Subject: Virtual nitrogen pressure of partly dissociated ammonia

Dear colleague,

If a fraction α of your ammonia has dissociated and the remainder survives, the gas offers the metal the same nitrogen potential as pure N₂ at the virtual pressure p_eq, where

p_eq/p° = K² (1 − α)² (1 + α) p° / [(3/2)³ α³ P].   (1)

Here P is the total pressure of the gas after partial dissociation, p° = 100 kPa is the standard pressure, and K is the dimensionless equilibrium constant of

NH₃ = ½ N₂ + 3/2 H₂.   (2)

Below I derive (1), extract what you need to use it, and work out one case for molybdenum.

1. Premises

(a) The feed is pure NH₃. The gas contains NH₃, N₂ and H₂, behaves as an ideal mixture, and has uniform temperature T and total pressure P.

(b) Reaction (2) has stopped at the fraction α, with 0 < α < 1. N₂ is neither formed nor consumed any further, in the gas or at the surface.

(c) Ammonia can still exchange nitrogen with the solid through

NH₃(gas) = [N] + 3/2 H₂(gas),   (3)

where [N] is nitrogen held by the solid. This exchange reaches equilibrium at the surface. So "frozen" refers to reaction (2), while reaction (3) stays open.

(d) The amount of nitrogen exchanged is so small compared with the amount of gas that α does not change.

The virtual pressure is defined through the nitrogen potential μ_N of the solid: p_eq is the value that makes ½ μ(N₂) equal to μ_N when μ(N₂) is written in the ideal-gas form (4) below. It is therefore a fugacity. The solid itself remains under the mechanical pressure P.

2. Composition of the gas

Start with one mole of NH₃. After a fraction α has reacted by (2), the amounts in mol are

NH₃: 1 − α
N₂: α/2
H₂: 3α/2
total: 1 − α + α/2 + 3α/2 = 1 + α.

In an ideal mixture each partial pressure is the mole fraction times P:

p(NH₃) = P (1 − α)/(1 + α)
p(N₂) = P α/[2(1 + α)]
p(H₂) = 3P α/[2(1 + α)].

If your gas analysis gives the mole fraction y of ammonia, then y = (1 − α)/(1 + α), and solving for α gives α = (1 − y)/(1 + y).

3. From the exchange equilibrium to a nitrogen pressure

For each ideal gas i,

μ(i) = μ°(i) + RT ln[p(i)/p°],   (4)

where μ°(i) depends on T. Equilibrium of reaction (3) requires

μ_N = μ(NH₃) − (3/2) μ(H₂).   (5)

The definition of the virtual pressure requires

μ_N = ½ μ°(N₂) + ½ RT ln(p_eq/p°).   (6)

Equate the right-hand sides of (5) and (6), insert (4), and collect the standard terms:

½ RT ln(p_eq/p°) = −[½ μ°(N₂) + (3/2) μ°(H₂) − μ°(NH₃)] + RT ln[p(NH₃)/p°] − (3/2) RT ln[p(H₂)/p°].

The square bracket with the standard potentials is the standard Gibbs energy ΔG° of reaction (2), and ΔG° = −RT ln K. Dividing by RT/2 and taking the exponential gives

p_eq/p° = K² [p(NH₃)/p°]² / [p(H₂)/p°]³.   (7)

The actual partial pressure of N₂ does not appear in (7), because premise (b) closes the route by which N₂ could exchange nitrogen with the solid.

Now insert the partial pressures of section 2:

[p(NH₃)/p°]² = (1 − α)² (P/p°)² / (1 + α)²

[p(H₂)/p°]³ = (3/2)³ α³ (P/p°)³ / (1 + α)³.

In the quotient, one factor 1 + α remains in the numerator and one factor P/p° in the denominator. The result is (1).

4. Check against full equilibrium

Suppose that reaction (2) had run to its own equilibrium, at α = α_e. Then

K = [p(N₂)/p°]^(1/2) [p(H₂)/p°]^(3/2) / [p(NH₃)/p°].

Squaring this and inserting it in (7) gives p_eq = p(N₂). The virtual pressure then coincides with the real partial pressure, as it must when all three gases are in mutual equilibrium.

With the partial pressures of section 2 the same condition reads

K = (3√3/4) [α_e²/(1 − α_e²)] P/p°.

Write κ = [4/(3√3)] K p°/P. Then α_e²/(1 − α_e²) = κ, and hence

α_e = √[κ/(1 + κ)].   (8)

5. Dependence on α and P

Take the logarithm of (1) and differentiate at fixed T and P:

d ln p_eq / d ln α = −2α/(1 − α) + α/(1 + α) − 3.

Over the common denominator 1 − α² the numerator is

−2α(1 + α) + α(1 − α) − 3(1 − α²) = −3 − α,

so that

d ln p_eq / d ln α = −(3 + α)/(1 − α²).   (9)

This is negative for 0 < α < 1, so p_eq falls as dissociation proceeds. Over the same range p(N₂) = Pα/[2(1 + α)] rises. The two are equal at α_e. It follows that p_eq exceeds p(N₂) whenever α < α_e: ammonia that has stopped short of equilibrium offers a higher nitrogen potential than its own N₂ content does.

As α tends to zero, (1) tends to

p_eq/p° → K² p°/[(3/2)³ α³ P].

The divergence comes from the vanishing hydrogen pressure in the denominator of (7). At fixed α and T, p_eq is proportional to 1/P. The reason is visible in (3): one molecule of ammonia releases 3/2 molecules of hydrogen, so a lower total pressure favours transfer of nitrogen to the solid.

6. Criterion for a nitride

Consider a molybdenum nitride MoₙN, written per nitrogen atom, as a pure phase beside pure metal. Let ΔG_f be the Gibbs energy of

n Mo + ½ N₂(at p°) → MoₙN,

with both solids at the pressure P. When nitrogen is supplied at the potential (6) instead, the Gibbs energy of formation becomes

ΔG = ΔG_f − ½ RT ln(p_eq/p°).

The nitride is favoured when ΔG < 0, that is, when

ΔG_f < ½ RT ln(p_eq/p°).   (10)

For a metal that exchanges nitrogen with N₂ alone, the same argument holds with p(N₂) in place of p_eq.

7. Illustration: molybdenum at 1000 K and 1 kPa

Let the gas over the molybdenum have α = 0.1. Formula (1) contains no property of the metal. It does need K, for which I use an assumed standard Gibbs energy of reaction (2), ΔG° = −62 kJ/mol at this temperature. The numbers that follow belong to this model.

The equilibrium constant is K = exp(−ΔG°/RT) = 1730. The partial pressures are

p(NH₃) = 0.818 kPa
p(N₂) = 0.0455 kPa
p(H₂) = 0.136 kPa.

Equation (1) then gives

p_eq/p° = 7.92 × 10¹⁰, or p_eq = 7.92 × 10¹² kPa.

By (8), full equilibrium would leave a fraction 1 − α_e = 3.75 × 10⁻⁶ of the ammonia undissociated. The given α is below α_e, and p_eq is accordingly above p(N₂).

On the energy scale of criterion (10), the partly dissociated ammonia supplies

½ RT ln(p_eq/p°) = 104 kJ per mol of N,

whereas N₂ at its actual partial pressure would supply

½ RT ln[p(N₂)/p°] = −32.0 kJ per mol of N.

A molybdenum nitride whose ΔG_f lies between these two values is favoured under the ammonia exchange (3), but not under exchange with the N₂ component alone.

The plot below shows both energies against the undissociated fraction 1 − α, with T = 1000 K, P = 1 kPa and the assumed ΔG° held fixed; its right-hand edge is the case just calculated. The curves cross at full equilibrium, and to the right of the crossing the gap between them is the range of ΔG_f in which only the ammonia exchange favours the nitride. This range narrows as dissociation proceeds towards equilibrium, almost entirely because the ammonia curve falls.

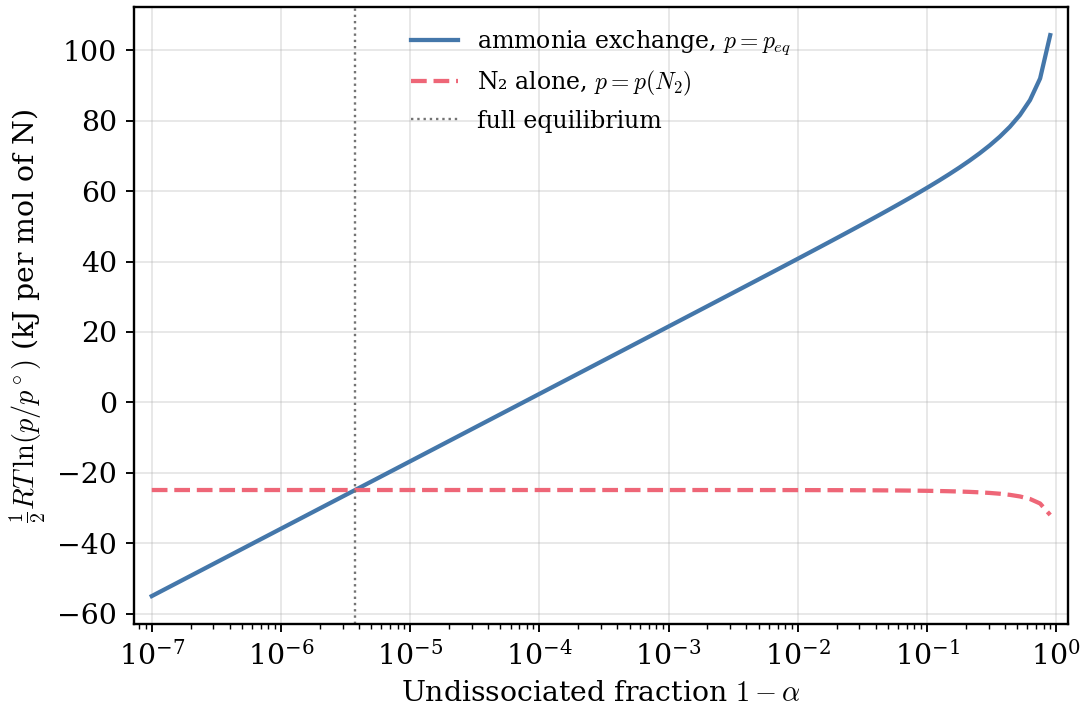

The accuracy of your gas analysis enters through (9): at this α, a small relative error in α produces a relative error in p_eq that is 3.13 times as large and of opposite sign.